# Size of CAS, RAS and ORMAS expansions

## Definitions

An active space consists of $n$ orthonormal spatial orbitals that hold $N$ electrons. Every other orbital is doubly occupied or empty in all terms of the wavefunction and does not affect the counts. Both spins use the same spatial orbitals, spin is measured in units of $\hbar$, and no spatial symmetry is imposed. At spin projection $M\equiv M_S$ the numbers of $\alpha$ and $\beta$ electrons are the integers

$$N_\alpha=\tfrac12N+M,\qquad N_\beta=\tfrac12N-M .$$

A binomial coefficient $\binom{a}{b}$ with $a\ge0$ is zero for $b<0$ and for $b>a$.

A *configuration* is a list of the occupations 0, 1 or 2 of the spatial orbitals. A *configuration state function* (CSF) is a combination of determinants of one configuration that is an eigenfunction of $\hat S^2$ and $\hat S_z$. The number of determinants with projection $M$ is written $D(M)$. The number of linearly independent CSFs with total spin $S$ and $M=S$ is written $W(S)$.

For the restricted spaces the orbitals are divided into $G$ disjoint groups. Group $g$ has $n_g$ orbitals and holds $\nu_g$ electrons, with $\sum_g n_g=n$ and $\sum_g\nu_g=N$. Each of the following spaces contains all determinants of the configurations that it admits.

- The **complete active space** CAS($N$,$n$) admits every configuration.
- An **occupation-restricted multiple active space** (ORMAS) sets a lower and an upper limit on each $\nu_g$.
- A **generalized active space** (GAS) sets a lower and an upper limit on each partial sum $\nu_1+\dots+\nu_g$.
- A **restricted active space** (RAS) has three groups. RAS1 has at most $h$ holes, so that $2n_1-\nu_1\le h$. RAS2 has no limit of its own. RAS3 has at most $p$ electrons (particles), so that $\nu_3\le p$.

## Results

The number of determinants in a CAS is

$$D_{\rm CAS}(M)=\binom{n}{N_\alpha}\binom{n}{N_\beta}.\tag{1}$$

For even $N=n\ge2$ and $M=0$ it obeys

$$\frac{2\cdot4^n}{\pi(n+1)}<D_{\rm CAS}(0)<\frac{2\cdot4^n}{\pi n}.\tag{2}$$

In each of the four spaces the number of CSFs of spin $S$ is

$$W(S)=D(S)-D(S+1).\tag{3}$$

If $\mathcal A$ is the set of allowed occupation vectors $\nu=(\nu_1,\dots,\nu_G)$, a RAS, GAS or ORMAS contains

$$D(M)=\sum_{\nu\in\mathcal A}\ \sum_{k_1+\dots+k_G=N_\alpha}\ \prod_{g=1}^{G}\binom{n_g}{k_g}\binom{n_g}{\nu_g-k_g}\tag{4}$$

determinants. For a RAS this number is bounded by

$$D_{\rm RAS}(M)\le4^{n_2}(2n_1+1)^h(2n_3+1)^p,\tag{5}$$

so at fixed $n_2$, $h$ and $p$ it grows no faster than $n_1^hn_3^p$.

## Problem 1. Determinants of a complete active space

Prove Eq. (1), and show that the sum of $D_{\rm CAS}(M)$ over all projections is $\binom{2n}{N}$.

**Solution.** By the Pauli principle a spin orbital occurs at most once in a nonzero determinant. Reordering the spin orbitals changes at most the sign. A determinant is therefore fixed, up to sign, by two sets: the orbitals occupied by $\alpha$ electrons and the orbitals occupied by $\beta$ electrons. Determinants that differ in either set are orthogonal, because the spin orbitals are orthonormal, and so they are linearly independent.

The first set can be chosen in $\binom{n}{N_\alpha}$ ways and the second in $\binom{n}{N_\beta}$ ways. A CAS admits every pair of choices, which gives Eq. (1).

Comparing the coefficients of $x^N$ on the two sides of $(1+x)^n(1+x)^n=(1+x)^{2n}$ gives Vandermonde's identity,

$$\sum_{N_\alpha}\binom{n}{N_\alpha}\binom{n}{N-N_\alpha}=\binom{2n}{N}.\tag{6}$$

The left side is the sum over all $M$. The right side counts the placements of $N$ electrons in $2n$ spin orbitals.

## Problem 2. Growth at half filling

Prove Eq. (2), and deduce that $D_{\rm CAS}(0)\sim2\cdot4^n/(\pi n)$, where $\sim$ means that the ratio of the two sides tends to 1 as $n\to\infty$.

**Solution.** For $N=n$ and $M=0$, Eq. (1) reads $D_{\rm CAS}(0)=\binom{n}{n/2}^2$. Introduce the Wallis integrals

$$I_m=\int_0^{\pi/2}\sin^m\theta\,d\theta,\qquad I_0=\frac\pi2,\quad I_1=1 .$$

Integration by parts gives $mI_m=(m-1)I_{m-2}$ for $m\ge2$. For even $n$, repeated use of this recursion yields

$$I_n=\frac\pi2\,\frac{(n-1)!!}{n!!}=\frac\pi2\,2^{-n}\binom{n}{n/2},$$

and hence $D_{\rm CAS}(0)=4^n(2I_n/\pi)^2$.

Multiplying the recursion by $I_{m-1}$ shows that $mI_mI_{m-1}$ does not depend on $m$. Its value at $m=1$ is $\pi/2$. Since $0<\sin\theta<1$ inside the interval, $I_{n+1}<I_n<I_{n-1}$. Multiplication by $I_n$ turns this into

$$\frac{\pi}{2(n+1)}<I_n^2<\frac{\pi}{2n}.$$

A further multiplication by $4^n\cdot4/\pi^2$ gives Eq. (2).

Write $U_n=2\cdot4^n/(\pi n)$ for the upper bound. The ratio $D_{\rm CAS}(0)/U_n$ lies between $n/(n+1)$ and 1, so it tends to 1.

| $n$ | $D_{\rm CAS}(0)$ | $U_n$ | $D_{\rm CAS}(0)/U_n$ |
|---|---|---|---|
| 2 | 4 | 5.09 | 0.785 |
| 6 | 400 | 435 | 0.920 |
| 10 | 63504 | 6.68 × 10⁴ | 0.951 |
| 14 | 1.18 × 10⁷ | 1.22 × 10⁷ | 0.965 |
| 18 | 2.36 × 10⁹ | 2.43 × 10⁹ | 0.973 |

Adding two orbitals and two electrons multiplies $\binom{n}{n/2}$ by $4(n+1)/(n+2)$. The number of determinants is thus multiplied by $16(n+1)^2/(n+2)^2$, which tends to 16.

## Problem 3. From determinants to CSFs

Prove Eq. (3) for any space spanned by all determinants of a chosen set of $N$-electron configurations. Take $S\ge0$ with $N/2+S$ an integer.

**Solution.** Let $V_M$ be the subspace with projection $M$, of dimension $D(M)$. With creation and annihilation operators for the spatial orbitals $r$, the spin ladder operators are

$$\hat S_+=\sum_r\hat a^\dagger_{r\alpha}\hat a_{r\beta},\qquad\hat S_-=\hat S_+^\dagger .$$

Each term reverses a spin within one spatial orbital and leaves the configuration unchanged. Hence $\hat S_\pm$ maps $V_M$ into $V_{M\pm1}$. The angular momentum algebra supplies the identities

$$\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1),\qquad\hat S_+\hat S_-=\hat S_-\hat S_++2\hat S_z .$$

By the first identity, a vector $\psi$ in $V_S$ has total spin $S$ precisely when $\hat S_-\hat S_+\psi=0$. This condition is equivalent to $\hat S_+\psi=0$, because $\langle\psi|\hat S_-\hat S_+|\psi\rangle=\lVert\hat S_+\psi\rVert^2$. The spin-$S$ vectors therefore form the kernel of the map $\hat S_+:V_S\to V_{S+1}$. The map acts within each configuration separately, so its kernel has a basis of CSFs and has dimension $W(S)$.

By the second identity, every nonzero $\phi$ in $V_{S+1}$ satisfies

$$\langle\phi|\hat S_+\hat S_-|\phi\rangle=\lVert\hat S_+\phi\rVert^2+2(S+1)\lVert\phi\rVert^2>0 .$$

Thus $\hat S_+\hat S_-$ is invertible on $V_{S+1}$, and every vector of $V_{S+1}$ is the image under $\hat S_+$ of a vector of $V_S$. The rank–nullity theorem gives $D(S)=W(S)+D(S+1)$, which is Eq. (3).

Each of these CSFs is the top member of a multiplet whose $2S+1$ components follow by applying $\hat S_-$. The number of spin-$S$ CSFs is consequently the same for every $M$ from $-S$ to $S$, and

$$D(M)=\sum_{S\ge|M|}W(S),\qquad\sum_MD(M)=\sum_S(2S+1)W(S).\tag{7}$$

## Problem 4. Closed forms for the CSF count

(a) Show that a CAS contains

$$W_{\rm CAS}(S)=\frac{2S+1}{n+1}\binom{n+1}{N/2+S+1}\binom{n+1}{N/2-S}\tag{8}$$

CSFs of spin $S$ (the Weyl–Paldus formula).

(b) Show that for even $N=n$ the number of singlets is asymptotically $8\cdot4^n/(\pi n^2)$.

(c) Resolve the count by the number $u$ of singly occupied orbitals.

**Solution.** (a) Put $a=N/2+S$ and $b=N/2-S$, with $0\le b\le a\le n$. Equations (1) and (3) give

$$W_{\rm CAS}(S)=\binom na\binom nb-\binom n{a+1}\binom n{b-1}=\binom na\binom nb\left[1-\frac{(n-a)\,b}{(a+1)(n-b+1)}\right].$$

On a common denominator, the numerator of the bracket is

$$(a+1)(n-b+1)-(n-a)b=(a-b+1)(n+1),$$

and $a-b+1=2S+1$. Therefore

$$W_{\rm CAS}(S)=\frac{(2S+1)(n+1)}{(a+1)(n-b+1)}\binom na\binom nb .\tag{9}$$

The relations $\binom{n+1}{a+1}=\frac{n+1}{a+1}\binom na$ and $\binom{n+1}{b}=\frac{n+1}{n-b+1}\binom nb$ convert Eq. (9) into Eq. (8).

(b) For $S=0$ and $a=b=n/2$, Eq. (9) becomes

$$\frac{W_{\rm CAS}(0)}{D_{\rm CAS}(0)}=\frac{4(n+1)}{(n+2)^2}\sim\frac4n .$$

Together with Problem 2 this gives $W_{\rm CAS}(0)\sim8\cdot4^n/(\pi n^2)$. Spin adaptation lowers the power of $n$ by one and leaves the factor $4^n$ in place. CAS(18,18), for example, has 4.49 × 10⁸ singlet CSFs against 2.36 × 10⁹ determinants with $M=0$.

(c) The number $u$ has the parity of $N$. A configuration is fixed by choosing the $u$ singly occupied orbitals and then $(N-u)/2$ doubly occupied orbitals among the rest. There are

$$C_u=\binom nu\binom{n-u}{(N-u)/2}\tag{10}$$

such configurations. In each of them $u/2+M$ of the unpaired electrons have spin $\alpha$, which gives $\binom{u}{u/2+M}$ determinants. Problem 3 applies to a single configuration, so each one carries

$$f(u,S)=\binom{u}{u/2+S}-\binom{u}{u/2+S+1}\tag{11}$$

CSFs of spin $S$. Summing over configurations gives $W_{\rm CAS}(S)=\sum_uC_uf(u,S)$.

## Problem 5. Groups of orbitals with occupation limits

Prove Eq. (4). Show that it reduces to Eq. (1) when all limits are removed, and that a RAS is a special case of both an ORMAS and a GAS.

**Solution.** Every determinant has a definite occupation vector $\nu$ and a definite number $k_g$ of $\alpha$ electrons in each group. These labels sort the determinants into disjoint classes. Within a class, group $g$ holds $k_g$ electrons of spin $\alpha$ and $\nu_g-k_g$ of spin $\beta$. By Problem 1 it has $\binom{n_g}{k_g}\binom{n_g}{\nu_g-k_g}$ arrangements.

The arrangements of different groups are independent, so their numbers multiply. The projection is $M$ when $\sum_gk_g=N_\alpha$, and the number of $\beta$ electrons is then $N-N_\alpha=N_\beta$. Adding the classes with this property and with $\nu$ in $\mathcal A$ gives Eq. (4). The argument holds for any set $\mathcal A$, so it covers limits on single occupations and limits on partial sums alike.

Without limits, the $k_g$ and the numbers $l_g=\nu_g-k_g$ run independently, subject to $\sum_gk_g=N_\alpha$ and $\sum_gl_g=N_\beta$. The sum then factorizes into an $\alpha$ part and a $\beta$ part. The $\alpha$ part is the coefficient of $x^{N_\alpha}$ in $\prod_g(1+x)^{n_g}=(1+x)^n$, which is $\binom{n}{N_\alpha}$. The $\beta$ part is $\binom{n}{N_\beta}$ in the same way, and Eq. (1) is recovered.

The RAS conditions $\nu_1\ge2n_1-h$ and $\nu_3\le p$ are limits on single groups, so they define an ORMAS. Since $\nu_3=N-\nu_1-\nu_2$, they can also be written as $\nu_1\ge2n_1-h$ and $\nu_1+\nu_2\ge N-p$, which define a GAS.

All these limits refer to spatial occupations and select whole configurations. Equation (3) therefore converts the determinant counts of Eq. (4) into CSF counts.

## Problem 6. The restricted active space

Put $m_\sigma=N_\sigma-n_1$ for $\sigma=\alpha,\beta$. Show that

$$D_{\rm RAS}(M)=\sum_{i_\alpha+i_\beta\le h}\ \sum_{j_\alpha+j_\beta\le p}\ \prod_{\sigma=\alpha,\beta}\binom{n_1}{i_\sigma}\binom{n_2}{m_\sigma+i_\sigma-j_\sigma}\binom{n_3}{j_\sigma},\tag{12}$$

where the indices are nonnegative integers, and prove the bound (5).

**Solution.** Let $i_\sigma$ be the number of holes of spin $\sigma$ in RAS1 and $j_\sigma$ the number of electrons of spin $\sigma$ in RAS3. RAS1 then holds $n_1-i_\sigma$ electrons of that spin, in $\binom{n_1}{n_1-i_\sigma}=\binom{n_1}{i_\sigma}$ arrangements. The number left for RAS2 is

$$N_\sigma-(n_1-i_\sigma)-j_\sigma=m_\sigma+i_\sigma-j_\sigma .$$

The limits $h$ and $p$ apply to the totals over both spins. Inserting these occupations in Eq. (4) gives Eq. (12).

For the bound, describe a determinant by three sets: the empty spin orbitals of RAS1, the occupied spin orbitals of RAS2 and the occupied spin orbitals of RAS3. The first set has at most $h$ members out of $2n_1$. Written in ascending order and padded with blanks, it becomes a list of $h$ entries, each taken from $2n_1+1$ symbols. Different sets give different lists, so there are at most $(2n_1+1)^h$ such sets.

The same argument allows at most $(2n_3+1)^p$ choices for the third set. The second set is one of the $2^{2n_2}=4^{n_2}$ subsets of the RAS2 spin orbitals. The product of the three numbers is the bound (5).

## Problem 7. Leading term of the RAS size

Keep $n_2$, $h$, $p$, $m_\alpha$ and $m_\beta$ fixed, so that every orbital added to RAS1 brings two electrons. Show that $D_{\rm RAS}/(n_1^hn_3^p)$ tends to

$$K=\frac1{h!\,p!}\sum_{l=0}^{h+p}\binom{h+p}{l}\binom{n_2}{m_\alpha-p+l}\binom{n_2}{m_\beta+h-l}\tag{13}$$

when both $n_1$ and $n_3$ tend to infinity. Evaluate the sizes for $n_2=6$, $m_\alpha=m_\beta=3$ and $h=p=2$.

**Solution.** The coefficient $\binom{n_1}{i}=n_1(n_1-1)\cdots(n_1-i+1)/i!$ is a polynomial in $n_1$ with leading term $n_1^i/i!$. Equation (12) is therefore a polynomial of degree at most $h$ in $n_1$ and at most $p$ in $n_3$. After division by $n_1^hn_3^p$, the limit is the coefficient of that monomial.

This coefficient comes from the terms with $i_\alpha+i_\beta=h$ and $j_\alpha+j_\beta=p$. Each of them contributes its two RAS2 binomials multiplied by

$$\frac1{i_\alpha!\,i_\beta!\,j_\alpha!\,j_\beta!}=\frac1{h!\,p!}\binom h{i_\alpha}\binom p{j_\beta}.$$

With $l=i_\alpha+j_\beta$, the RAS2 occupations are $m_\alpha-p+l$ and $m_\beta+h-l$. At fixed $l$, Vandermonde's identity sums $\binom h{i_\alpha}\binom p{j_\beta}$ to $\binom{h+p}{l}$. This proves Eq. (13).

Whenever $K>0$, it follows that $D_{\rm RAS}\sim Kn_1^hn_3^p$. The condition is met for $h=p$ and $0\le m_\sigma\le n_2$, because the term $l=h$ is then positive. For an empty RAS2, with $n_2=m_\alpha=m_\beta=0$ and $h=p$, the other terms vanish and $K=\binom{2h}{h}/(h!)^2$. Single and double excitations from a closed shell ($h=p=2$) thus give $D_{\rm RAS}\sim\frac32n_1^2n_3^2$.

For the stated parameters Eq. (13) gives $K$ = 1068. The table compares Eq. (12) with its leading term and with the CAS on the same orbitals, for $n_1=n_3$ and $N=n=2n_1+6$.

| $n_1=n_3$ | $D_{\rm RAS}(0)$ | $Kn_1^2n_3^2$ | $D_{\rm CAS}(0)$ |
|---|---|---|---|
| 5 | 8.44 × 10⁵ | 6.68 × 10⁵ | 1.66 × 10⁸ |
| 10 | 1.19 × 10⁷ | 1.07 × 10⁷ | 1.08 × 10¹⁴ |
| 20 | 1.80 × 10⁸ | 1.71 × 10⁸ | 6.78 × 10²⁵ |
| 40 | 2.81 × 10⁹ | 2.73 × 10⁹ | 4.41 × 10⁴⁹ |

## Problem 8. An ORMAS that grows exponentially

Take $G$ groups of two orbitals and fix the occupation of each at two electrons, so that $N=n=2G$. Show that $4^G\le D(0)\le6^G$, and that this space is a vanishing fraction of the CAS as $G\to\infty$.

**Solution.** There is one allowed occupation vector. A group with $k=0,1,2$ electrons of spin $\alpha$ has $\binom2k\binom2{2-k}=1,4,1$ arrangements. Since $N_\alpha=G+M$, Eq. (4) becomes

$$D(M)=[x^{G+M}]\,(1+4x+x^2)^G,\tag{14}$$

where $[x^k]$ extracts the coefficient of $x^k$. At $M=0$ the number $r$ of groups with $k=2$ equals the number with $k=0$, so

$$D(0)=\sum_{r=0}^{\lfloor G/2\rfloor}\frac{G!}{(r!)^2\,(G-2r)!}\,4^{G-2r}.$$

The term $r=0$ gives the lower bound $4^G$. The sum of all coefficients in Eq. (14), obtained by setting $x=1$, gives the upper bound $6^G$.

Dividing $6^G$ by the lower bound in Eq. (2) shows that the fraction of the CAS retained is less than $\frac\pi2(2G+1)(3/8)^G$, which tends to zero. For $G=10$ the ORMAS has 1.32 × 10⁷ determinants and the CAS has 3.41 × 10¹⁰.

The size is nevertheless at least $4^G=2^n$. Occupation limits as such therefore do not imply polynomial growth. The polynomial bound (5) rests on the premise that $h$, $p$ and the size of the unrestricted group stay fixed.

The number of determinants $D(0)$ is plotted on a logarithmic scale against $n=N$ for the CAS, the ORMAS of orbital pairs, and the RAS of Problem 7 with $n_2=6$, $h=p=2$ and $n_1=n_3$; the curves interpolate between the counts at even $n$. The CAS and the ORMAS both give nearly straight lines, the mark of exponential growth, and the smaller slope of the ORMAS makes it an ever smaller fraction of the CAS. The RAS curve bends away from both and approaches its polynomial leading term $Kn_1^2n_3^2$.

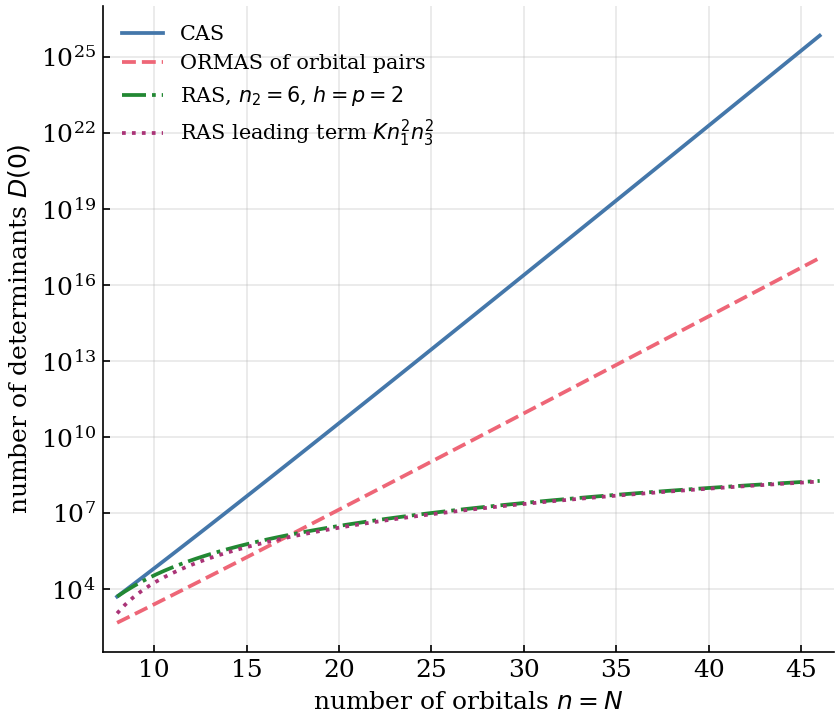

## Problem 9. Two groups of three orbitals: a model divacancy

Removing two bonded atoms from a fourfold-coordinated semiconductor crystal leaves three broken bonds around each empty site. As a model, assume one orthonormal orbital and one electron per broken bond, and let the three orbitals at each site form a group. Find the numbers of $M=0$ determinants and of singlet CSFs in the ORMAS with $3-q\le\nu_g\le3+q$, for $q=0,1,2,3$.

**Solution.** Here $N=n=6$ and $\nu=(m,6-m)$. With $k$ electrons of spin $\alpha$ in the first group, the contribution of one occupation vector to Eq. (4) is

$$d_m(M)=\sum_{k=0}^3\binom3k\binom3{m-k}\binom3{3+M-k}\binom3{3-M-m+k}.\tag{15}$$

Exchanging the groups shows that $d_{6-m}=d_m$. Equation (3) holds for each occupation vector separately and gives the singlets.

| $m$ | $d_m(0)$ | $d_m(1)$ | Singlet CSFs |
|---|---|---|---|
| 0 or 6 | 1 | 0 | 1 |
| 1 or 5 | 18 | 9 | 9 |
| 2 or 4 | 99 | 54 | 45 |
| 3 | 164 | 99 | 65 |

The ORMAS is the sum over $m$ from $3-q$ to $3+q$.

| $q$ | $D(0)$ | $W(0)$ |
|---|---|---|
| 0 | 164 | 65 |
| 1 | 362 | 155 |
| 2 | 398 | 173 |
| 3 | 400 | 175 |

At $q=3$ every occupation is allowed and the space is CAS(6,6).

The singlet count at $q=0$ also follows from spin coupling. By Eq. (8), three electrons in three orbitals form 8 doublets and 1 quartet. Two multiplets couple to one singlet if their spins are equal and to none otherwise. The number of singlets is thus the sum of the squares of these two counts, 65, in agreement with the table.

## Problem 10. The π space of benzene

Model the π system of benzene by an assumed set of 6 orthonormal $p$ orbitals on a regular hexagon, holding 6 electrons. To order the molecular orbitals, assume a one-electron Hamiltonian with zero site energy and the element $-t$ between neighbours, with $t>0$.

(a) Count the determinants and CSFs of CAS(6,6), and compare with Eq. (2).

(b) Resolve the $M=0$ determinants and the singlets by the number of open shells.

(c) Count them in three restricted spaces: a RAS with $(n_1,n_2,n_3)=(1,4,1)$ and $h=p=1$; a RAS with $(3,0,3)$ and $h=p=2$; and an ORMAS of three disjoint pairs of neighbouring site orbitals with two electrons in each pair.

**Solution.** (a) Equation (1) gives $D(M)=\binom6{3+M}\binom6{3-M}$, which vanishes for $M>3$. Equation (3) gives the CSFs.

| $M$ or $S$ | $D(M)$ | $W(S)$ |
|---|---|---|
| 0 | 400 | 175 |
| 1 | 225 | 189 |
| 2 | 36 | 35 |
| 3 | 1 | 1 |

The last column agrees with Eq. (8). Its sum is 400, equal to $D(0)$, and its sum with weights $2S+1$ is 924, equal to $\binom{12}{6}$, as Eqs. (6) and (7) require.

Equation (2) places $D(0)$ between 372.5 and 434.6. The asymptotic formula, which is the upper bound, exceeds the count by 8.6 percent.

(b) Equations (10) and (11) give the following decomposition.

| $u$ | Configurations $C_u$ | Determinants $C_u\binom{u}{u/2}$ | Singlets $C_uf(u,0)$ |
|---|---|---|---|
| 0 | 20 | 20 | 20 |
| 2 | 90 | 180 | 90 |
| 4 | 30 | 180 | 60 |
| 6 | 1 | 20 | 5 |
| Sum | 141 | 400 | 175 |

(c) Number the sites $r=0,\dots,5$. The vector with components $e^{i\pi\mu r/3}/\sqrt6$ is an eigenvector of the ring Hamiltonian with energy $-2t\cos(\pi\mu/3)$, for $\mu=0,\pm1,\pm2,3$. In ascending order the levels are $-2t,-t,-t,t,t,2t$, and the RAS groups are filled with orbitals in this order.

In the $(1,4,1)$ partition, RAS1 is the lowest orbital, RAS2 comprises the two degenerate pairs, and RAS3 is the highest orbital. Equation (12) applies with $m_\alpha=2+M$ and $m_\beta=2-M$. Its terms, collected by the numbers of holes and particles, are as follows.

| Holes | Particles | Electrons in RAS2 | $M=0$ | $M=1$ |
|---|---|---|---|---|
| 0 | 0 | 4 | 36 | 16 |
| 1 | 0 | 5 | 48 | 28 |
| 0 | 1 | 3 | 48 | 28 |
| 1 | 1 | 4 | 104 | 69 |

In the $(3,0,3)$ partition, RAS1 holds the three orbitals of negative energy and RAS3 the three of positive energy. These are two groups of three orbitals with six electrons, so Eq. (15) applies. At most two holes means $m=6,5,4$, and hence $D(M)=d_6(M)+d_5(M)+d_4(M)$.

For the three pairs of site orbitals, Eq. (14) with $G=3$ gives $D(0)$ and $D(1)$ as the coefficients of $x^3$ and $x^4$ in $(1+4x+x^2)^3$.

In each case Eq. (3) gives the singlets as $D(0)-D(1)$.

| Space | $D(0)$ | $D(1)$ | $W(0)$ | Share of CAS singlets (percent) |
|---|---|---|---|---|
| CAS(6,6) | 400 | 225 | 175 | 100 |
| RAS (1,4,1), $h=p=1$ | 236 | 141 | 95 | 54 |
| RAS (3,0,3), $h=p=2$ | 118 | 63 | 55 | 31 |
| ORMAS, three pairs | 88 | 51 | 37 | 21 |

A singlet wavefunction in the complete π space of the benzene model is thus an expansion in 400 determinants or 175 CSFs, and the three restrictions reduce it to 95, 55 and 37 CSFs.